# Film capacitance from the shift at the back

A model semiconductor film of thickness $d$ contains electron traps with a constant thermally broadened density $D$ per volume and energy. A slow, small gate signal shifts the potential by $u(z)$, relative to its shift at the front, so $u(0)=1$. Free carriers are neglected, and the field at the back stays fixed: $u'(d)=0$.

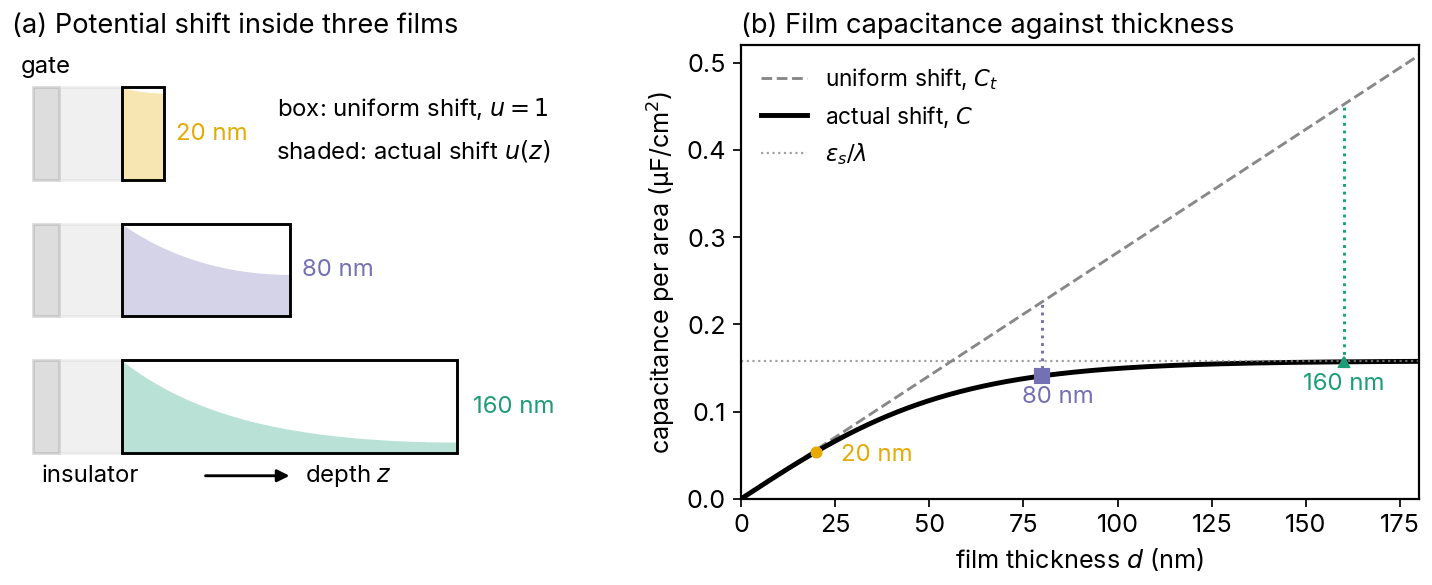

**The areas.** Each slice stores charge in proportion to its own shift, so the film capacitance per area is

$$C=e^2D\int_0^d u\,dz ,$$

with $e$ the elementary charge. A full box in (a) stands for $C_t=e^2Dd$, the shaded part for $C$. The blank part is the vertical dotted gap in (b).

**The back edge.** With film permittivity $\epsilon_s$ and $\lambda^2=\epsilon_s/(e^2D)$, Poisson's equation reads $\lambda^2u''=u$. Integrating it once through the film gives $C=-\epsilon_s u'(0)$. Multiplying it by $2u'$ and integrating shows that $\lambda^2u'^2-u^2$ is the same at every depth. Equating front and back,

$$\lambda^2u'(0)^2-1=-u(d)^2 ,$$

and therefore

$$\left(\frac{C}{\epsilon_s/\lambda}\right)^2+u(d)^2=1 .$$

The capacitance, as a fraction of its thick-film limit, and the shift at the back lie on a unit circle.

**The test.** In (b), the purple square stands at about 0.14 µF/cm² and the horizontal dotted limit at about 0.158. The circle then requires

$$u(d)\approx\sqrt{1-(0.14/0.158)^2}\approx0.46 .$$

Check this against the right edge of the purple shading in (a), measured as a fraction of the box height.

Now take the green film. Its shading still has a visible height at the back, yet its triangle sits almost on the limit. For small $u(d)$ the circle gives a fractional shortfall of $u(d)^2/2$: read the green edge, square it and halve it, and less than one percent remains. The capacitance saturates well before the back of the film is fully screened.